Disturbance of a floating storage node by its six neighbours

A storage node that is cut off from every source keeps its charge, but its potential still depends on the potentials of the conductors to which it is capacitively coupled. We derive how far such a node moves in a hexagonal array when its neighbours move, and how small the coupling must be to keep the movement below a chosen fraction of the swing. At each pause marked "Predict", work out the next step before reading on.

1. Premises and conventions

(P1) Geometry. The storage nodes of a model DRAM array are conductors on the sites of an unbounded hexagonal lattice of spacing a. A site is labelled by two integers (i, n) and has the Cartesian coordinates a(i + n/2) and (√3/2)an. The sites with the same n form row n.

(P2) Capacitances. Each node has a capacitance C_s to a common plate and a capacitance C_c to each of its nearest nodes. Both are positive and independent of voltage, and the model contains no other capacitance. A capacitance C between a conductor at potential φ and another at potential φ′ puts the charge C(φ − φ′) on the first and the opposite charge on the second.

(P3) Plate. The plate is kept at a fixed potential φₚ.

(P4) Switches. Each node has an ideal access switch, which has no capacitance and passes no current when open. A node whose switch is closed is called driven: a source sets its potential. A node whose switch is open is called floating. Up to and including section 7, each switch may be set independently of the others.

(P5) States. We compare two static states, "before" and "after", and every switch keeps its setting between them. The shift u of a node is its potential after minus its potential before. The shifts are bounded, which means that some finite voltage exceeds |u| at every node.

The shift of a driven node is called its swing, and a driven node with zero swing is called held. The symbol V denotes a positive swing. The floating node under study is called the victim and carries the index 0.

2. Counting the neighbours

Predict. Put the victim at the site (0, 0). How many of its nearest neighbours lie in its own row, and how many in each adjacent row?

By (P1), the squared distance from the origin to the site (i, n) is

d² = a²[(i + n/2)² + 3n²/4] = a²(i² + in + n²).

The first form shows that d² is positive at every other site, and the second shows that d²/a² is an integer. The nearest sites therefore have i² + in + n² = 1, provided this equation has solutions. It requires 3n²/4 ≤ 1, so n is −1, 0 or 1.

For n = 0 it reads i² = 1, so i = 1 or i = −1.
For n = 1 it reads i² + i = 0, so i = 0 or i = −1.
For n = −1 it reads i² − i = 0, so i = 0 or i = 1.

There are six nearest neighbours: two in the victim's own row and two in each adjacent row. A translation by a lattice vector carries the lattice into itself, so the same count holds at every site. We number the victim's neighbours j = 1, …, 6, and Σⱼ denotes the sum over them.

3. The charge on the victim

Predict. Seven capacitors end on the victim. Write its total charge Q₀ in terms of its potential φ₀, the plate potential φₚ and the neighbour potentials φⱼ. What coefficient multiplies φ₀?

By (P2), the capacitor to the plate contributes C_s(φ₀ − φₚ), and the capacitor to neighbour j contributes C_c(φ₀ − φⱼ). The charge on the conductor is the sum of these contributions:

Q₀ = C_s(φ₀ − φₚ) + C_c Σⱼ (φ₀ − φⱼ). (1)

The potential φ₀ occurs once in each of the six terms of the sum. Collecting its coefficient gives

Q₀ = (C_s + 6C_c)φ₀ − C_s φₚ − C_c Σⱼ φⱼ. (2)

The coefficient C_s + 6C_c is the total capacitance of the node. It is the charge needed per unit rise of φ₀ when the plate and all six neighbours stay at fixed potentials.

4. Conserving the charge

Predict. The neighbours now shift by u₁, …, u₆. Which quantity in equation (2) is fixed by the open switch? Will the victim's shift depend on the voltage that it was storing?

By (P4), no current reaches the victim, so Q₀ has the same value before and after. Write equation (2) for both states and subtract. The capacitances are the same in both states by (P2), and the plate term cancels by (P3). What remains is

0 = (C_s + 6C_c)u₀ − C_c Σⱼ uⱼ. (3)

Dividing by the total capacitance gives the relation on which the remaining steps rest:

u₀ = k Σⱼ uⱼ, with k = C_c/(C_s + 6C_c). (4)

We call k the coupling ratio. Since both capacitances are positive,

0 < 6k = 1 − C_s/(C_s + 6C_c) < 1. (5)

Three consequences follow from equation (4). First, the initial potentials have dropped out, so the shift is the same whichever level the victim stores. Second, the neighbours act through the sum of their shifts, so two equal and opposite swings cancel. Third, if all six neighbours return to their initial potentials, the sum vanishes and the victim returns to its initial potential too. The disturbance is a change of potential at constant charge. Because the plate is fixed, u₀ is also the change of the voltage across the storage capacitor.

5. A swing on m neighbours

Let m of the six neighbours swing by V, and let the other 6 − m be held.

Predict. The numerator of the victim's shift will be mC_c V. Is the denominator C_s, C_s + mC_c or C_s + 6C_c?

The sum in equation (4) has m terms equal to V and 6 − m terms equal to zero. Hence

u₀ = mk·V = mC_c V/(C_s + 6C_c). (6)

The victim moves in the same direction as the swinging neighbours, and the result depends on their number but not on their places around it. Equation (4) is linear, so a swing of −V gives the opposite shift.

To see why all six coupling capacitances stand in the denominator, follow the victim's charge capacitor by capacitor. Its changes are

on the capacitor to the plate: C_s u₀,
on the capacitors to the held neighbours: (6 − m)C_c u₀,
on the capacitors to the swinging neighbours: mC_c(u₀ − V).

These three changes must add up to zero, which gives

mC_c(V − u₀) = [C_s + (6 − m)C_c]u₀. (7)

The charge that leaves the victim's side of the m capacitors on the left is taken up by its side of the remaining capacitors on the right. Moving mC_c u₀ to the right makes the coefficient of u₀ equal to C_s + (6 − m)C_c + mC_c = C_s + 6C_c, and equation (6) is recovered. A held neighbour adds nothing to the numerator, but its capacitor takes up charge when the victim moves, so it counts in the denominator.

6. The worst case and the limit on the coupling

Now let each of the six neighbours be driven with its own swing, of either sign, subject to |uⱼ| ≤ V.

Predict. Which pattern of swings moves the victim furthest? Can the victim move as far as V?

The triangle inequality applied to equation (4) gives

|u₀| ≤ k Σⱼ |uⱼ| ≤ 6k·V = 6C_c V/(C_s + 6C_c). (8)

Both inequalities become equalities when all six neighbours swing by V, or all six by −V. The worst case is therefore m = 6 in equation (6). By equation (5), even this shift is smaller than V.

Choose a tolerance x with 0 < x < 1, and require the worst shift to stay below xV.

Predict. Solve this requirement for C_c. Is the limit equal to xC_s/6, larger or smaller?

After division by V, the requirement is

6C_c/(C_s + 6C_c) < x.

The denominator is positive, so multiplying by it preserves the inequality:

6C_c < xC_s + 6xC_c.

Subtracting 6xC_c from both sides gives

6(1 − x)C_c < xC_s.

The factor 6(1 − x) is positive, so we may divide by it:

C_c < xC_s/[6(1 − x)]. (9)

Each step can be reversed. Condition (9) is therefore both necessary and sufficient for the worst case to stay below xV. The limit is larger than xC_s/6 by the factor 1/(1 − x), which arises because the coupling capacitors add to the victim's total capacitance. The swing has cancelled, and the condition restricts the ratio C_c/C_s: doubling C_s doubles the permitted C_c.

The same steps applied to equation (6), for m swinging and 6 − m held neighbours, give (m − 6x)C_c < xC_s. If m ≤ 6x, the left side is not positive and the requirement is met for every C_c. If m > 6x, it is equivalent to

C_c < xC_s/(m − 6x), (10)

which becomes condition (9) at m = 6.

7. Letting other nodes float

So far all six neighbours were driven. Now let any set of nodes in the array be driven, with swings of magnitude at most V, and let all the others float. Equation (4) holds at each floating node, because its derivation used the conservation of that node's charge and made no assumption about what causes the neighbours' shifts.

Predict. Floating nodes now pass disturbances on to one another. Can this carry any of them beyond the bound 6k·V?

Let M be the least upper bound of |u| over the floating nodes; it is finite by (P5). A neighbour of a floating node is either driven, with a shift of magnitude at most V, or floating, with a shift of magnitude at most M. By equation (4), every floating node then has |u| ≤ 6k max(V, M). Taking the least upper bound gives

M ≤ 6k max(V, M). (11)

Suppose that M > V. Then inequality (11) reads M ≤ 6k·M with M positive, which contradicts 6k < 1. Hence M ≤ V, the maximum in inequality (11) equals V, and

M ≤ 6k·V. (12)

The bound of section 6 survives. Condition (9) keeps every floating node below xV in magnitude, whichever of the other nodes float.

The same argument shows that the swings determine the shifts uniquely. Take two bounded solutions with the same swings and subtract them. The difference obeys equation (4) at the floating nodes and vanishes at the driven ones. Its least upper bound in magnitude obeys M ≤ 6k·M, so M = 0 and the two solutions coincide.

8. Two neighbours on one wordline

We add one premise.

(P6) Wordlines. The switches of each row share one wordline and are opened or closed together.

Let the wordline of row 0 close its switches, let every node of that row swing by V, and let all other rows float. Take the victim in row 1. By section 2, it has two neighbours on the driven wordline. If its other four neighbours were held, equation (6) would give the shift 2k·V. Under (P6), the two in its own row float with it, and in the present arrangement the two in row 2 float as well.

Predict. Is the victim's shift now larger or smaller than 2k·V?

We look for a solution in which all nodes of row n have the same shift wₙ, with w₀ = V. A node of row n has two neighbours in each of the rows n − 1, n and n + 1. For n ≥ 1, equation (4) therefore becomes

wₙ = 2k(wₙ₋₁ + wₙ + wₙ₊₁). (13)

Multiply by C_s + 6C_c and subtract 2C_c wₙ from both sides:

(C_s + 4C_c)wₙ = 2C_c(wₙ₋₁ + wₙ₊₁).

The two capacitors within the row have dropped out, since both ends of each move together. The coefficients do not depend on n, so we try wₙ = Vλⁿ. Division by Vλⁿ⁻¹ leaves

2C_c λ² − (C_s + 4C_c)λ + 2C_c = 0. (14)

Predict. This equation has two roots. Which one do the premises allow?

The discriminant is (C_s + 4C_c)² − 16C_c² = C_s(C_s + 8C_c), which is positive, so the roots are real and distinct. Their product is 1 and their sum is positive, so one lies between 0 and 1 and the other exceeds 1. The larger root would make the shifts grow without bound, against (P5). Writing the smaller root as the reciprocal of the larger gives

λ = 4C_c/[C_s + 4C_c + √(C_s(C_s + 8C_c))]. (15)

Equation (13) is unchanged when n is replaced by −n, so the rows on the other side are solved by w₋ₙ = wₙ. We have found a bounded solution, and by section 7 it is the unique one. The victim moves by λV, and each further row moves by λ times the shift of the row before it.

For the comparison with held neighbours, put n = 1 in equation (13) and divide by V:

λ = 2k(1 + λ + λ²). (16)

Since 0 < λ < 1, the bracket lies between 1 and 3, so 2k < λ < 6k. The shift is larger than the held value 2k·V by the fraction λ + λ², and it stays below the worst case 6k·V. The term λ comes from the two floating neighbours in the victim's own row, and the term λ² from the two in row 2.

To find the limit on C_c for this arrangement, divide equation (14) by 2C_c λ and rearrange it to λ + 1/λ − 2 = C_s/(2C_c). The left side has the derivative 1 − 1/λ², so it decreases between 0 and 1. Hence λ < x is equivalent to C_s/(2C_c) > x + 1/x − 2 = (1 − x)²/x, that is, to

C_c < xC_s/[2(1 − x)²]. (17)

9. Numerical illustration

Take a model array with C_s = 6 fF and C_c = 0.1 fF, in which two neighbours of the victim lie on one wordline and swing by V = 1.2 V. Choose the tolerance x = 0.05, so that the shift must stay below 60 mV.

Predict. Does the two-neighbour disturbance meet this tolerance? Does the six-neighbour worst case?

The total capacitance is C_s + 6C_c = 6.60 fF, and the coupling ratio is k = 0.0152. With the other four neighbours held, equation (6) with m = 2 gives

u₀ = 2k·V = 36.4 mV,

which is 3.03 % of the swing. The victim's charge changes by 0.2182 fC on the capacitor to the plate, by 0.0145 fC on the four capacitors to held neighbours, and by -0.2327 fC on the two capacitors to the swinging neighbours. These changes add up to zero, as equation (7) requires.

With the whole wordline swinging and all other rows floating, equation (15) gives λ = 0.03128. The victim moves by 37.5 mV, which is 3.23 % more than the held value, and the next row moves by 1.17 mV. The limits on C_c are 0.176 fF from condition (10) for held neighbours and 0.166 fF from condition (17) for floating rows. The given C_c lies below both, so the two-neighbour disturbance meets the tolerance in either arrangement.

With six independently driven neighbours all swinging by V, the shift is 6k·V = 109 mV, or 9.09 % of the swing, which exceeds the tolerance. By condition (9), keeping this worst case below xV requires C_c < 0.0526 fF at the given C_s, or equivalently C_s > 11.4 fF at the given C_c.

The plot below shows the victim's shift against C_c for the three arrangements, with C_s = 6 fF and V = 1.2 V held fixed. The six-neighbour worst case reaches the tolerance of 60 mV already at C_c = 0.0526 fF, while the two-neighbour curves stay close together and reach it only at 0.166 fF for floating rows and 0.176 fF for held neighbours. The given C_c = 0.1 fF lies between the first crossing and the other two, so only the worst case exceeds the tolerance there.

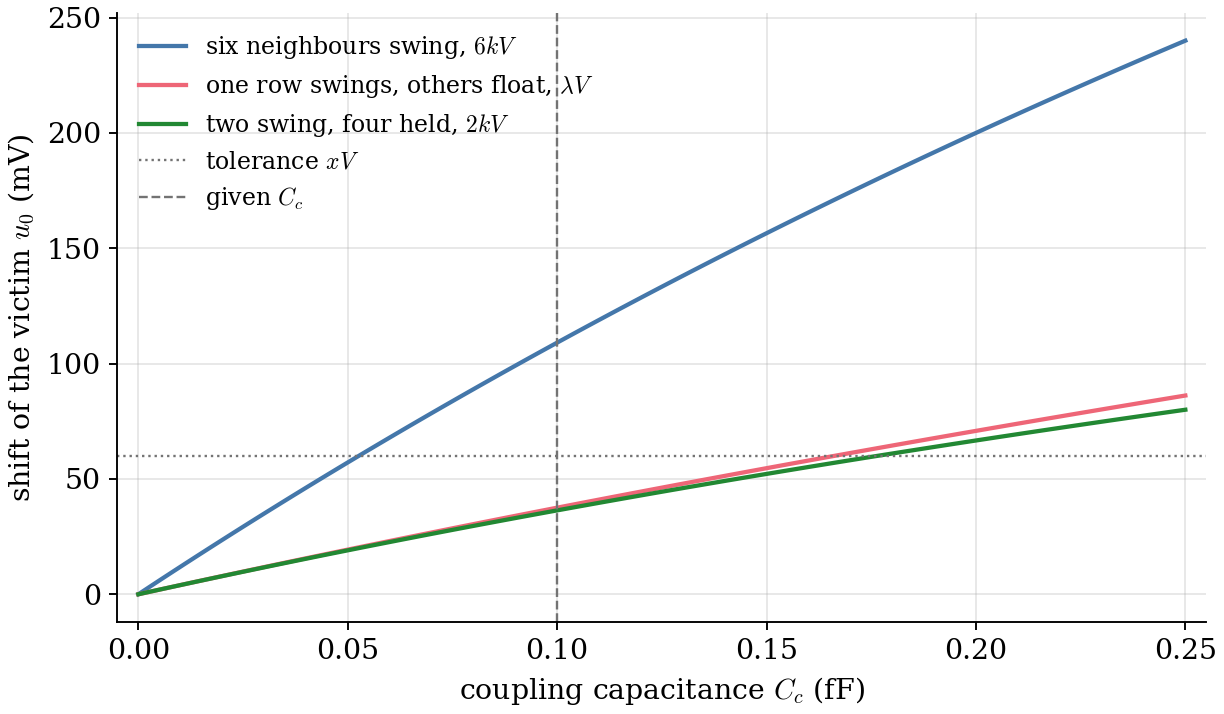

